# A crescent-shaped inner spacer

**Lecturer:** Here is the model. A gate-filled gap of height $T$ lies between two channel sheets. An inner spacer of uniform permittivity $\varepsilon$ separates the gate metal from the drain. Let $y$ run vertically from $-T/2$ to $T/2$, and let $x$ run from the flat drain face at $x=0$ to the curved gate face at $x=L(y)$. Both faces are equipotentials. No flux crosses the spacer's top and bottom at $y=\pm T/2$, and nothing varies along the sheet width. $C$ denotes capacitance per unit width.

## Problem 1: the profile

*The spacer length rises parabolically from $L_m$ at mid-height to $L_m+d$ at both edges, with $L_m,d>0$. Find $L(y)$ and its mean over the height.*

**Student:** The parabola is symmetric about $y=0$, so I need the square of something that reaches 1 at the edges. With $u=2y/T$,

$$L=L_m+d\,u^2=L_m+\frac{4d\,y^2}{T^2}.$$

The average of $u^2$ over $-1\le u\le 1$ is $1/3$, hence

$$L_{\text{mean}}=L_m+\frac d3 .$$

And now I'm finished: the capacitance is $\varepsilon T/L_{\text{mean}}$.

**Lecturer:** That averages the length. Thin slices in parallel add their capacitances, and those go as $1/L$.

## Problem 2: adding the slices

*Treat each slice of height $dy$ as a parallel-plate capacitor with plate distance $L(y)$. Find the sum $C_0$.*

**Student:** Fine. A slice contributes $\varepsilon\,dy/L(y)$. With $dy=(T/2)\,du$ and an even integrand,

$$C_0=\varepsilon\int_{-T/2}^{T/2}\frac{dy}{L(y)}=\varepsilon T\int_0^1\frac{du}{L_m+d\,u^2}.$$

Substituting $u=\sqrt{L_m/d}\,\tan\theta$ turns the integrand into the constant $1/\sqrt{L_m d}$, and $\theta$ runs from 0 to $\arctan\sqrt{d/L_m}$. So

$$C_0=\varepsilon T A,\qquad A=\frac{\arctan\sqrt{d/L_m}}{\sqrt{L_m d}} .$$

**Lecturer:** Check the flat limit.

**Student:** As $d\to0$ the arctangent approaches its argument $\sqrt{d/L_m}$, so $A\to1/L_m$ and $C_0\to\varepsilon T/L_m$. But I object to the slices themselves. Field lines meet a conductor at right angles, and the gate face is tilted. They can't all run straight across.

**Lecturer:** They can't. So let's bound the error.

## Problem 3: what the bent field lines can do

*Let $C$ be the capacitance of the full two-dimensional model. Show that*

$$C_0\le C\le C_0(1+\beta),\qquad \beta=\frac{16\,d\,(1-L_mA)}{3\,T^2A}.$$

**Lecturer:** Put the drain at potential 0 and the gate at $V$. The stored energy per width is $CV^2/2$, so the true potential $\varphi$ satisfies

$$CV^2=\varepsilon\iint\left[(\partial_x\varphi)^2+(\partial_y\varphi)^2\right]dx\,dy .$$

For the lower bound, drop the second term. What do you know about the first one within a slice?

**Student:** Its integral is fixed: $\int_0^{L}\partial_x\varphi\,dx=V$. The Cauchy–Schwarz inequality then gives

$$\int_0^{L}(\partial_x\varphi)^2dx\ge\frac{V^2}{L(y)} .$$

Integrating over $y$ gives $C\ge C_0$. So bending the lines can't push the capacitance below the slice sum?

**Lecturer:** That is what you have just proved. For the upper bound, take any trial potential $\psi=\varphi+\eta$ with the correct electrode values, so $\eta=0$ on both electrodes. The cross term in its energy is proportional to

$$\iint\nabla\varphi\cdot\nabla\eta\,dx\,dy=\oint\eta\,\partial_n\varphi\,ds=0 .$$

The first equality uses $\nabla^2\varphi=0$. The boundary integral vanishes because $\eta=0$ on the electrodes and $\partial_n\varphi=0$ at the top and bottom. What remains is the non-negative energy of $\eta$, so $\varepsilon\iint|\nabla\psi|^2dx\,dy\ge CV^2$.

**Student:** Then I'll try the slice potential, $\psi=Vx/L(y)$. Its derivatives are $V/L$ and $-VxL'/L^2$, with $L'=dL/dy$. Integrating their squares over $x$,

$$\int_0^L|\nabla\psi|^2dx=\frac{V^2}{L}\left(1+\frac{L'^2}{3}\right).$$

**Lecturer:** Now insert the parabola, for which $L'=4du/T$.

**Student:** The extra capacitance in the bound is

$$\varepsilon\int_{-T/2}^{T/2}\frac{L'^2}{3L}\,dy=\frac{16\,\varepsilon d^2}{3T}\int_0^1\frac{u^2\,du}{L_m+du^2}=\frac{16\,\varepsilon d}{3T}(1-L_mA),$$

where I wrote $du^2$ in the denominator for $d\cdot u^2$ and used $d\,u^2=(L_m+d\,u^2)-L_m$. Dividing by $C_0=\varepsilon TA$ gives $\beta$.

**Lecturer:** The product $L_mA$ depends on $d/L_m$ alone. At fixed $d/L_m$, therefore, $\beta$ is proportional to $(L_m/T)^2$ and vanishes as $L_m/T\to0$. For $\beta\ll1$ the two bounds give

$$C\simeq\varepsilon T\,\frac{\arctan\sqrt{d/L_m}}{\sqrt{L_m d}} .$$

## Problem 4: against a flat spacer of equal mean length

*Show that the crescent has the larger capacitance, and find the leading relative excess of $C_0$ for small $r=d/L_m$.*

**Student:** The long edges lose capacitance and the short middle gains it. Why shouldn't they cancel?

**Lecturer:** Because $1/L$ is convex. Apply Cauchy–Schwarz to $\sqrt L$ and $1/\sqrt L$:

$$1=\left(\int_0^1\sqrt L\,\frac1{\sqrt L}\,du\right)^2<\int_0^1L\,du\int_0^1\frac{du}{L}=L_{\text{mean}}\,A .$$

The inequality is strict because $L$ is not constant for $d>0$. Multiply by $\varepsilon T/L_{\text{mean}}$:

$$C\ge C_0>C_{\text{flat}}=\frac{\varepsilon T}{L_{\text{mean}}} .$$

The flat spacer has a uniform field, which meets all the boundary conditions, so its formula needs no correction within the model.

**Student:** And the size of the excess? I expect something proportional to $r$.

**Lecturer:** Expand and see.

**Student:** The ratio is

$$\frac{C_0}{C_{\text{flat}}}=\frac{\arctan\sqrt r}{\sqrt r}\left(1+\frac r3\right)=\left(1-\frac r3+\frac{r^2}5-\dots\right)\left(1+\frac r3\right)=1+\frac{4r^2}{45}+O(r^3).$$

The linear terms cancel. So my mean-length formula was right to first order.

**Lecturer:** It was, and the second-order term has a definite sign.

## Problem 5: a complementary stacked transistor

*An inverter is built from an n-type and a p-type nanosheet transistor stacked vertically. Their gates are joined as the input and their drains as the output. Together they have 4 identical gaps with a crescent-shaped low-k SiBCN spacer on the drain side. Each gap has $T=$ 12 nm, $L_m=$ 4 nm, $d=$ 1.5 nm and width $W=$ 30 nm. The model assumes a relative permittivity of 4.5 for the spacer. The supply voltage is $V_{DD}=$ 0.7 V. Find the input–output capacitance of these spacers and the charge that the input supplies to them when it rises from 0 to $V_{DD}$ and the output falls from $V_{DD}$ to 0.*

**Student:** First the length factor. $1/A$ is the length of a flat spacer with capacitance $C_0$, and it comes to 4.458 nm. The mean length is 4.500 nm. Per unit width I get:

| Quantity | Value in fF/µm |
|---|---|
| Flat spacer, $C_{\text{flat}}$ | 0.1063 |
| Crescent, slice sum $C_0$ | 0.1073 |
| Crescent, upper bound $C_0(1+\beta)$ | 0.1100 |

The slice sum exceeds the flat value by 0.94 %, but $\beta$ is 2.5 %. Your correction is smaller than your uncertainty! Why should I believe it?

**Lecturer:** Believe the sign, because the uncertainty is one-sided. The full capacitance lies at or above $C_0$, and $C_0$ lies above $C_{\text{flat}}$. Bent field lines can enlarge the excess, but they can't remove it. Now assemble the stack.

**Student:** All the gaps connect the same two nodes, so they are in parallel. With $n$ gaps,

$$C_{\text{io}}=nWC_0=\text{0.01287}\ \text{fF},$$

and the upper bound is 0.01320 fF. The charge is $C_{\text{io}}V_{DD}$.

**Lecturer:** Which voltage lies across the spacer before and after switching?

**Student:** Gate minus drain. It starts at $-V_{DD}$ and ends at $+V_{DD}$, so the change is $2V_{DD}$. Then

$$\Delta Q=2C_{\text{io}}V_{DD},$$

which is 112 elementary charges with the slice sum. The flat spacer would give 111.

**Lecturer:** Those numbers belong to the model with its assumed permittivity. The percentages do not depend on that choice, since $\varepsilon$ cancels from both $C_0/C_{\text{flat}}$ and $\beta$.

How much room do the bounds leave for the full capacitance as the crescent deepens? The plot shows the excess of both bounds over the flat spacer of equal mean length against $d$, with $L_m=$ 4 nm and $T=$ 12 nm held fixed. Both curves stay above zero while the gap between them widens, so the sign of the excess remains certain even as its size becomes less so.

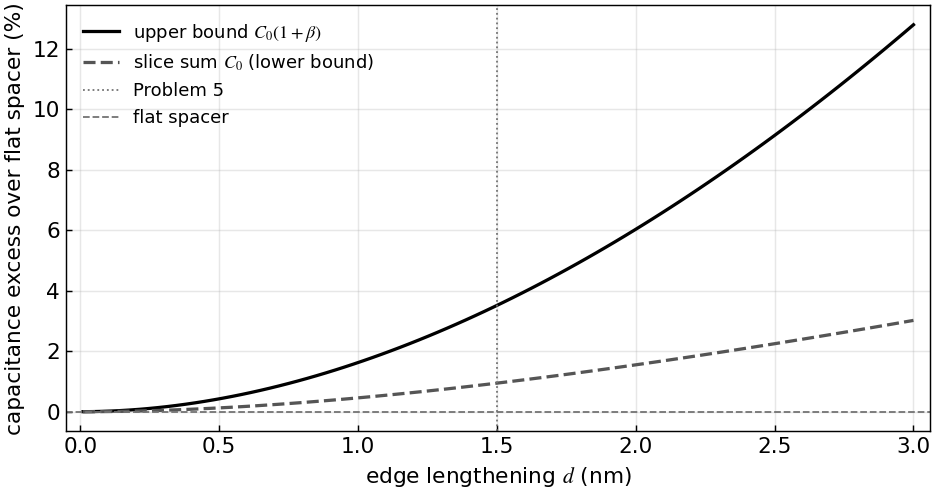

